# Pattern shift through focus from unequal first orders

## 1. Premises and conventions

**P1 (field).** The light is a scalar, monochromatic wave $E$ of wavelength $\lambda$, with $k_0=2\pi/\lambda$ and time factor $e^{-i\omega t}$. The image forms in vacuum and its intensity is $I=|E|^2$. The coordinate $z$ increases in the direction of propagation, and $z=0$ is the plane conjugate to the mask.

**P2 (mask).** The mask carries lines along $y$ that are periodic in $x$. Lateral mask coordinates are referred to the image side, with the reduction and the inversion of the optics included, and the pitch there is $p$. The field leaving the mask is

$$t(x)=\sum_m c_m e^{imKx},\qquad c_m=\frac1p\int_{\text{period}} t(x)\,e^{-imKx}\,dx,\qquad K=\frac{2\pi}{p}. \tag{1}$$

With P1, order $+1$ travels towards $+x$.

**P3 (illumination).** A single plane wave illuminates the mask, and its zeroth order travels along the optical axis.

**P4 (optics).** The optics are free of aberrations. They pass with unit weight the orders with $|m|\lambda/p$ below the numerical aperture $\mathrm{NA}<1$ and block the rest. Three beams, $m=0,\pm1$, form the image:

$$\frac{\lambda}{p}<\mathrm{NA}<\frac{2\lambda}{p}. \tag{2}$$

**P5 (amplitudes).** The coefficients $c_0$, $c_1$ and $c_{-1}$ are nonzero.

Sections 2 to 7 take these three complex numbers as given, so they hold whatever mask model supplies them. Section 9 computes them for a sloped absorber wall.

## 2. The field away from the conjugate plane

Each order is a plane wave that obeys the Helmholtz equation. Its transverse wave number is $mK$, so its axial wave number is $\sqrt{k_0^2-m^2K^2}$. The first orders therefore travel at angles $\pm\alpha$ to the axis, with

$$\sin\alpha=\frac{K}{k_0}=\frac{\lambda}{p}.$$

By P3 they have the same axial wave number, $k_0\cos\alpha$, while the zeroth order has $k_0$. Add the three waves and take out the phase of the zeroth:

$$E(x,z)=e^{ik_0z}\left[c_0+e^{-i\kappa z}\left(c_1e^{iKx}+c_{-1}e^{-iKx}\right)\right],\qquad \kappa=k_0(1-\cos\alpha). \tag{3}$$

Defocus thus gives both first orders the same phase, $-\kappa z$, relative to the zeroth. The half-angle identity gives

$$\frac{\kappa}{K}=\frac{1-\cos\alpha}{\sin\alpha}=\tan\frac{\alpha}{2}. \tag{4}$$

## 3. Common and differential phase

Write the coefficients in polar form with positive moduli,

$$c_0=A_0e^{i\varphi_0},\qquad c_{\pm1}=A_\pm e^{i\varphi_\pm}.$$

Split the two relative phases into their mean and half their difference:

$$\psi_0=\frac{\varphi_++\varphi_-}{2}-\varphi_0,\qquad \chi=\frac{\varphi_+-\varphi_-}{2},\qquad \varphi_\pm-\varphi_0=\psi_0\pm\chi. \tag{5}$$

In (3) the phase $\chi$ then appears in the combination $\pm(Kx+\chi)$, so it is absorbed by a change of origin. Define

$$x_0=-\frac{\chi}{K},\qquad u=K(x-x_0),\qquad \psi(z)=\psi_0-\kappa z. \tag{6}$$

The field becomes

$$E=e^{i(k_0z+\varphi_0)}\left[A_0+e^{i\psi}\left(A_+e^{iu}+A_-e^{-iu}\right)\right]. \tag{7}$$

A phase difference between the first orders therefore translates the whole image by $x_0$, the same distance in every plane $z$. Measured from $x_0$, the two first orders have the common phase $\psi(z)$, and no generality has been lost.

Adding $2\pi$ to $\varphi_+$ adds $\pi$ to both $\psi_0$ and $\chi$. This moves $x_0$ by $-p/2$ and leaves the field unchanged. We use this freedom to choose $|\psi_0|\le\pi/2$.

## 4. The intensity

The squared modulus of (7) has three direct terms and three cross terms. The cross terms are:

- orders $0$ and $+1$: $2A_0A_+\cos(u+\psi)$;
- orders $0$ and $-1$: $2A_0A_-\cos(u-\psi)$;
- orders $+1$ and $-1$: $2A_+A_-\cos 2u$, from which the common phase has cancelled.

Hence

$$I=I_0+2A_0\left[A_+\cos(u+\psi)+A_-\cos(u-\psi)\right]+B\cos2u, \tag{8}$$

$$I_0=A_0^2+A_+^2+A_-^2,\qquad B=2A_+A_-.$$

Neither the mean $I_0$ nor the second harmonic depends on $z$. The term of period $p$, the *fundamental*, is the sum of two fringe systems with maxima at $u=-\psi$ and $u=+\psi$. As the focus changes they slide in opposite directions, with weights $A_+$ and $A_-$.

Introduce the sum and the asymmetry of the amplitudes,

$$S=A_++A_-,\qquad \eta=\frac{A_+-A_-}{A_++A_-}. \tag{9}$$

By P5, $|\eta|<1$. Expanding the cosines in (8) gives

$$I=I_0+2A_0S\left[\cos\psi\,\cos u-\eta\sin\psi\,\sin u\right]+B\cos2u. \tag{10}$$

The term in $\sin u$ is the one odd term, so

$$I(u)-I(-u)=-4A_0S\,\eta\sin\psi\,\sin u. \tag{11}$$

The image is mirror symmetric about $x_0$ if and only if $\eta\sin\psi=0$.

## 5. Position of the fundamental

Write the fundamental as $F\cos(u+\Theta)$ with $F\ge0$. Since

$$F\cos(u+\Theta)=F\cos\Theta\,\cos u-F\sin\Theta\,\sin u,$$

comparison with (10) gives $F\cos\Theta=2A_0S\cos\psi$ and $F\sin\Theta=2A_0S\,\eta\sin\psi$. In one complex equation,

$$Fe^{i\Theta}=2A_0S\,(\cos\psi+i\eta\sin\psi). \tag{12}$$

The modulus is

$$F=2A_0S\sqrt{\cos^2\psi+\eta^2\sin^2\psi}. \tag{13}$$

For $|\psi|<\pi/2$ the real part of (12) is positive. The argument is then the principal value of the arctangent,

$$\Theta=\arctan(\eta\tan\psi).$$

Define the position $x_1$ of the fundamental as that of its maximum, $u=-\Theta$. By (6), $x_1=x_0-\Theta/K$, which is the result:

$$\boxed{\,x_1-x_0=-\frac{p}{2\pi}\arctan\!\left[\frac{A_+-A_-}{A_++A_-}\,\tan\psi(z)\right],\qquad |\psi|<\frac{\pi}{2}\,} \tag{14}$$

It rests on P1 to P5. In the stated range the right side vanishes if and only if $A_+=A_-$ or $\psi=0$. A shift from $x_0$ needs both unequal amplitudes and a nonzero common phase. By (6) that phase may come from defocus or from the mask: if $\psi_0\ne0$, unequal amplitudes shift the fundamental in the conjugate plane too.

## 6. Behaviour through focus

**Best focus.** Equation (13) can be written

$$F^2=4A_0^2S^2\left[1-(1-\eta^2)\sin^2\psi\right].$$

Because $|\eta|<1$, the modulation has its maximum $F_{\max}=2A_0S$ at $\psi=0$. Call this plane best focus:

$$z_b=\frac{\psi_0}{\kappa},\qquad \psi=-\kappa\,(z-z_b). \tag{15}$$

The tangent and the arctangent are odd, so (14) becomes

$$x_1(z)=x_0+\frac{p}{2\pi}\arctan\!\left[\eta\tan\kappa(z-z_b)\right],\qquad |z-z_b|<\frac{\pi}{2\kappa}. \tag{16}$$

The shift is odd about best focus. The three mask quantities have separate roles: $\chi$ fixes the lateral offset, $\psi_0$ fixes the plane of best focus, and $\eta$ fixes the drift about that plane.

**Drift rate.** Put $G=\cos\psi+i\eta\sin\psi$, so that $\Theta=\arg G$, and let a prime denote $d/d\psi$. Then

$$\operatorname{Im}(G'G^*)=\eta\cos^2\psi+\eta\sin^2\psi=\eta,$$

and therefore

$$\frac{d\Theta}{d\psi}=\frac{\operatorname{Im}(G'G^*)}{|G|^2}=\frac{\eta}{\cos^2\psi+\eta^2\sin^2\psi}. \tag{17}$$

Use $dx_1/d\Theta=-1/K$ and $d\psi/dz=-\kappa$, together with (4) and (13):

$$\frac{dx_1}{dz}=\frac{\eta\tan(\alpha/2)}{\cos^2\psi+\eta^2\sin^2\psi}=\eta\tan\frac{\alpha}{2}\left(\frac{F_{\max}}{F}\right)^2. \tag{18}$$

The rate has the sign of $\eta$: with increasing $z$ the pattern moves to the side towards which the stronger first order travels. Its magnitude is least at best focus, where

$$\left.\frac{dx_1}{dz}\right|_{z_b}=\eta\tan\frac{\alpha}{2}. \tag{19}$$

At best focus the shift from $x_0$ is thus zero, but for $\eta\neq0$ its derivative is not.

**Two-beam limit.** Let $A_-\to0$, so that $\eta\to1$. Then (16) gives $x_1=x_0+(z-z_b)\tan(\alpha/2)$. The fringes lie along the bisector of orders $0$ and $+1$, which is perpendicular to the difference of their wave vectors.

**Continuation beyond $|\psi|=\pi/2$.** For $\eta\ne0$, (13) gives $F\ge2A_0S|\eta|>0$. The phase $\Theta$ is then continuous in $\psi$, and by (17) it is monotonic. At each odd multiple of $\pi/2$ the principal arctangent jumps by $-\pi\operatorname{sgn}\eta$ as $\psi$ increases. Compensating these jumps gives, for integer $n$,

$$\Theta=\arctan(\eta\tan\psi)+n\pi\operatorname{sgn}\eta,\qquad |\psi-n\pi|<\frac{\pi}{2}. \tag{20}$$

Over a focus interval $\pi/\kappa$ the fundamental therefore moves by half a pitch, whatever the size of $\eta\neq 0$. By (18) it moves fastest at $\cos\psi=0$, where the modulation is weakest and the rate is $\tan(\alpha/2)/\eta$.

For $\eta=0$ the fundamental is $2A_0S\cos\psi\,\cos u$. It does not drift. It passes through zero at $\cos\psi=0$ and returns with reversed contrast.

## 7. The centre of a printed space

The second harmonic in (8) stays fixed while the fundamental moves, so the image changes shape. To locate a feature, add a premise.

**P6 (threshold).** Printed edges lie where $I$ equals a threshold $I_t$ that is independent of $x$.

Let a bright space of width $d$ have edges at $u=u_c\pm u_e$, where $u_e=Kd/2$ and $0<u_e<\pi$. Its centre is $x_c=x_0+u_c/K$. The intensity is

$$I=I_0+F\cos(u+\Theta)+B\cos2u,$$

and it takes the same value at both edges. Apply $\cos(a+b)-\cos(a-b)=-2\sin a\sin b$ to each harmonic:

$$0=-2F\sin(u_c+\Theta)\sin u_e-2B\sin2u_c\,\sin2u_e.$$

Division by $-2\sin u_e\ne0$ leaves

$$F\sin(u_c+\Theta)+2B\cos u_e\,\sin2u_c=0. \tag{21}$$

**Equal lines and spaces.** For $d=p/2$, $\cos u_e=0$, and (21) is solved by $u_c=-\Theta$. The edges are then at $u=-\Theta\pm\pi/2$, and the threshold that produces them is $I_t=I_0-B\cos2\Theta$. With $v=u+\Theta$,

$$I-I_t=F\cos v+B\left[\cos(2v-2\Theta)+\cos2\Theta\right]=\cos v\,\left[F+2B\cos(v-2\Theta)\right]. \tag{22}$$

If $F>2B$, the last bracket is positive for every $v$. Each period then has two edges, $v=\pm\pi/2$, with the bright space between them. Under this condition (14) gives the centre of a half-pitch space with no expansion in $\eta$.

**Other widths.** Linearise (21) in $\Theta$ and $u_c$ at fixed $d$. This gives $F(u_c+\Theta)+4Bu_c\cos u_e=0$, so to first order in $\Theta$

$$x_c-x_0=\frac{F}{F+4B\cos(\pi d/p)}\,(x_1-x_0), \tag{23}$$

where we require the denominator to be positive. To this order a space narrower than $p/2$ moves less than the fundamental, and a wider one moves more.

## 8. Which masks give unequal amplitudes

Split the mask field into real and imaginary parts, and let $U$ and $V$ be their Fourier coefficients for $m=1$. The coefficients of a real function for $m$ and $-m$ are complex conjugates, so

$$c_1=U+iV,\qquad c_{-1}=U^*+iV^*.$$

The squared moduli are $A_\pm^2=|U|^2+|V|^2\pm2\operatorname{Im}(UV^*)$. Their difference is

$$A_+^2-A_-^2=\eta S^2=4\operatorname{Im}(UV^*). \tag{24}$$

Thus $\eta\neq0$ requires the first harmonics of the real and imaginary parts of $t$ to be both nonzero, and to be neither in phase nor in antiphase. Three cases give $\eta=0$:

1. The field $t$ is real. Then $V=0$.
2. The field is even about some point. With the origin at that point $c_1=c_{-1}$, and a change of origin leaves the moduli unchanged.
3. The field takes two values, so that $t=t_a+t_b\,b(x)$ with complex constants $t_a$, $t_b$ and a real function $b$. Then $c_{\pm1}=t_bb_{\pm1}$, where the coefficients $b_{\pm1}$ of $b$ are conjugates and have equal moduli.

## 9. An absorber with one sloped wall

**P7 (mask model).** An absorber of refractive index $1-\delta+i\beta$, with $\beta>0$, and of local height $h(x)\le H$ lies on a uniform mirror. Light crosses it down and back along the mask normal. The field leaving the mask is defined by the phase and attenuation gathered along this local path, relative to the bare mirror.

The path is $2h$, and the index differs from that of vacuum by $-\delta+i\beta$. Hence

$$t(x)=\exp\!\left[2ik_0h(x)(-\delta+i\beta)\right]=e^{-\gamma h(x)/H},\qquad \gamma=\frac{4\pi H}{\lambda}(\beta+i\delta). \tag{25}$$

Under the full height the field is $\tau=e^{-\gamma}$.

**Profile.** The opening has width $s$ at half height. Its left wall is vertical, at $x=-s/2$. Its right wall is a linear ramp of width $w$ centred on $x=s/2$, with $w/2<s<p-w/2$. On the ramp put

$$x=\frac{s-w}{2}+w\xi,\qquad 0\le\xi\le1,\qquad t=e^{-\gamma\xi}.$$

**Zeroth order.** One period consists of bare mirror of length $s-w/2$, the ramp, and full absorber of length $p-s-w/2$. Averaging $t$ over the three parts gives

$$c_0=\frac1p\left[s-\frac w2+w\,\frac{1-\tau}{\gamma}+\tau\left(p-s-\frac w2\right)\right]. \tag{26}$$

**Other orders.** For $m\neq0$ integrate (1) by parts. The boundary terms cancel by periodicity, so

$$c_m=\frac{1}{2\pi im}\int_{\text{period}}\frac{dt}{dx}\,e^{-imKx}\,dx.$$

The vertical wall contributes a jump of $1-\tau$ at $x=-s/2$. The ramp contributes $dt=-\gamma e^{-\gamma\xi}d\xi$. Integrating the exponential over $\xi$ gives

$$c_m=\frac{1}{2\pi im}\left[(1-\tau)\,e^{imKs/2}-\gamma\,e^{-imK(s-w)/2}\,\frac{1-\tau e^{-imKw}}{\gamma+imKw}\right]. \tag{27}$$

**Narrow ramp.** To first order in $Kw$ the ramp enters through two moments,

$$\int_0^1\gamma e^{-\gamma\xi}d\xi=1-\tau,\qquad \int_0^1\xi\,\gamma e^{-\gamma\xi}d\xi=\frac{1-\tau}{\gamma}-\tau.$$

Their ratio is a complex mean value of $\xi$. To this order the ramp acts as a vertical wall at the complex position $s/2+\Delta$, with

$$\Delta=w\left(\frac1\gamma-\frac{\tau}{1-\tau}-\frac12\right)=w\left(\frac1\gamma-\frac12\coth\frac\gamma2\right). \tag{28}$$

The bracket in (27) becomes $(1-\tau)\left[e^{imKs/2}-e^{-imK(s/2+\Delta)}\right]$, and so

$$c_{\pm1}\simeq\frac{1-\tau}{\pi}\,\sin\frac{K(s+\Delta)}{2}\;e^{\mp iK\Delta/2}.$$

The two orders differ in the last factor alone. Its modulus gives $A_+/A_-\simeq e^{K\operatorname{Im}\Delta}$, and its phase gives $\chi\simeq-K\operatorname{Re}\Delta/2$. To first order in $Kw$, with $x_0$ taken modulo $p/2$,

$$x_0\simeq\frac12\operatorname{Re}\Delta,\qquad \eta\simeq\frac{\pi}{p}\operatorname{Im}\Delta. \tag{29}$$

The real part of $\Delta$ displaces the pattern, and the imaginary part makes it drift through focus. The drift vanishes for $\delta=0$, where $t$ is real, and for $w=0$, where $t$ takes two values. These are cases 1 and 3 of Section 8.

## 10. Correction

**Moving the pattern.** A translation of the mask pattern by $a$, referred to the image, multiplies $c_m$ by $e^{-imKa}$. It changes $x_0$ to $x_0+a$ and leaves $\psi_0$ and $\eta$ unchanged.

**Pupil phases.** Relax P4 so that the optics add phases $W_\pm$ to the first orders, relative to the zeroth. By (5) and (6),

$$\psi_0\to\psi_0+\frac{W_++W_-}{2},\qquad x_0\to x_0-\frac{W_+-W_-}{2K}.$$

The moduli are unchanged. Both measures translate the curve (16) in the $(x,z)$ plane without altering its shape. They can cancel the placement error in a chosen plane, but the drift rate (19) at best focus remains.

**Pupil attenuation.** The stronger and weaker amplitudes are $S(1+|\eta|)/2$ and $S(1-|\eta|)/2$. Multiplying the stronger one by

$$T=\frac{1-|\eta|}{1+|\eta|} \tag{30}$$

makes them equal. Then $x_1=x_0$ throughout $|\psi|<\pi/2$. The sum $S$, and with it $F_{\max}$, falls by the factor $1-|\eta|$.

## 11. Numerical illustration

Take lines of image pitch $p=$ 100 nm and a wavelength $\lambda=$ 13.5 nm. The following are assumed parameters of a model system, and the results are those of the model P1 to P7.

| Assumed parameter | Value |
|---|---|
| Numerical aperture | 0.25 |
| Reduction ratio | 4 |
| Absorber height $H$ | 60 nm |
| Index decrement $\delta$ | 0.05 |
| Absorption index $\beta$ | 0.04 |
| Opening $s$, image side | 50 nm |
| Ramp width $w$, image side | 5 nm |

On the mask itself the ramp is 20 nm wide.

**Beams.** Here $\lambda/p=$ 0.135 and $2\lambda/p=$ 0.270, so (2) holds. Equations (3) and (4) give $\kappa=$ 0.00426 nm⁻¹ and $\tan(\alpha/2)=$ 0.0678. Equation (16) applies within 369 nm of best focus.

**Orders.** Equation (25) gives $\operatorname{Re}\gamma=$ 2.23 and $\operatorname{Im}\gamma=$ 2.79. From (26) and (27):

| Order | Modulus | Phase relative to the zeroth (rad) |
|---|---|---|
| $0$ | 0.438 | 0 |
| $+1$ | 0.340 | 0.1365 |
| $-1$ | 0.360 | 0.0633 |

Order $-1$ is the stronger first order. Equations (5), (6), (9) and (15) give

- asymmetry $\eta=$ −0.0295;
- offset $x_0=$ −0.582 nm;
- common phase $\psi_0=$ 0.0999 rad, and best focus at $z_b=$ 23.4 nm.

The narrow-ramp formulas (29) give $\eta\simeq$ −0.0296 and $x_0\simeq$ −0.582 nm.

**Through focus.** Equations (13) to (16) give the following values. The position $x_1$ is measured from the centre of the opening at half height.

| $z-z_b$ (nm) | $\psi$ (rad) | $F/I_0$ | $x_1-x_0$ (nm) | $x_1$ (nm) |
|---|---|---|---|---|
| −100 | 0.426 | 1.278 | 0.213 | -0.369 |
| −50 | 0.213 | 1.371 | 0.102 | -0.480 |
| 0 | 0 | 1.403 | 0 | -0.582 |
| 50 | -0.213 | 1.371 | -0.102 | -0.684 |
| 100 | -0.426 | 1.278 | -0.213 | -0.795 |

The drift rate (19) at best focus is −0.00200 nm per nm of defocus. From the first row to the last the fundamental moves by 0.427 nm towards $-x$, the side towards which the stronger order travels. In the conjugate plane $z=0$, where $\psi=\psi_0$, the shift $x_1-x_0$ is 0.0471 nm.

The defocus $z-z_b$ is varied in the figure, which shows the position $x_1$ from (16) for this mask, with $\eta=$ −0.0295 and $x_0=$ −0.582 nm held fixed. Near best focus the curve follows its tangent, of slope (19), and farther out it steepens as the modulation weakens, in agreement with (18). It crosses the line $x_1=x_0$, on which equal amplitudes would keep the fundamental, at best focus and not in the conjugate plane.

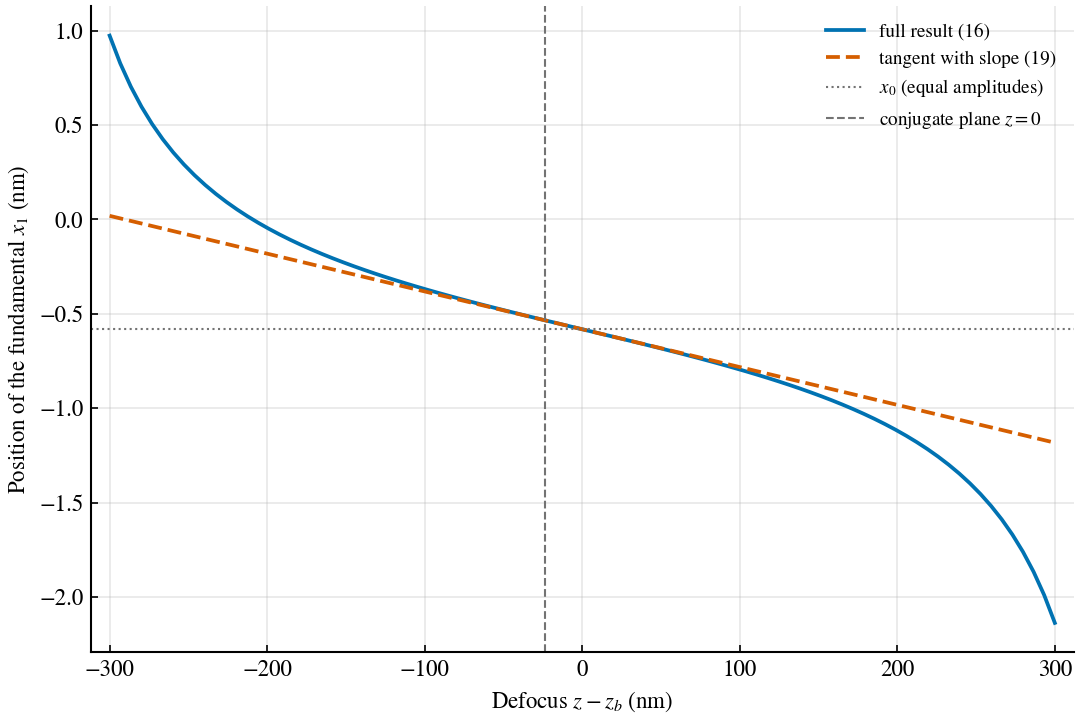

**Printed centre.** The ratio $F/(2B)$ is least in the outer rows, where it is 1.14. It exceeds 1, so by (22) each $x_1$ in the table is also the centre of a space printed at half pitch. For a space printed 40 nm wide in the plane of the last row, the factor in (23) is 0.649, and $x_c-x_0=$ −0.138 nm.

**Correction.** Translating the pattern by $a=$ 0.582 nm on the image side centres it at best focus and leaves the drift of 0.427 nm. Multiplying the amplitude of order $-1$ by $T=$ 0.943 removes that drift and lowers $F_{\max}$ by 3.0 %.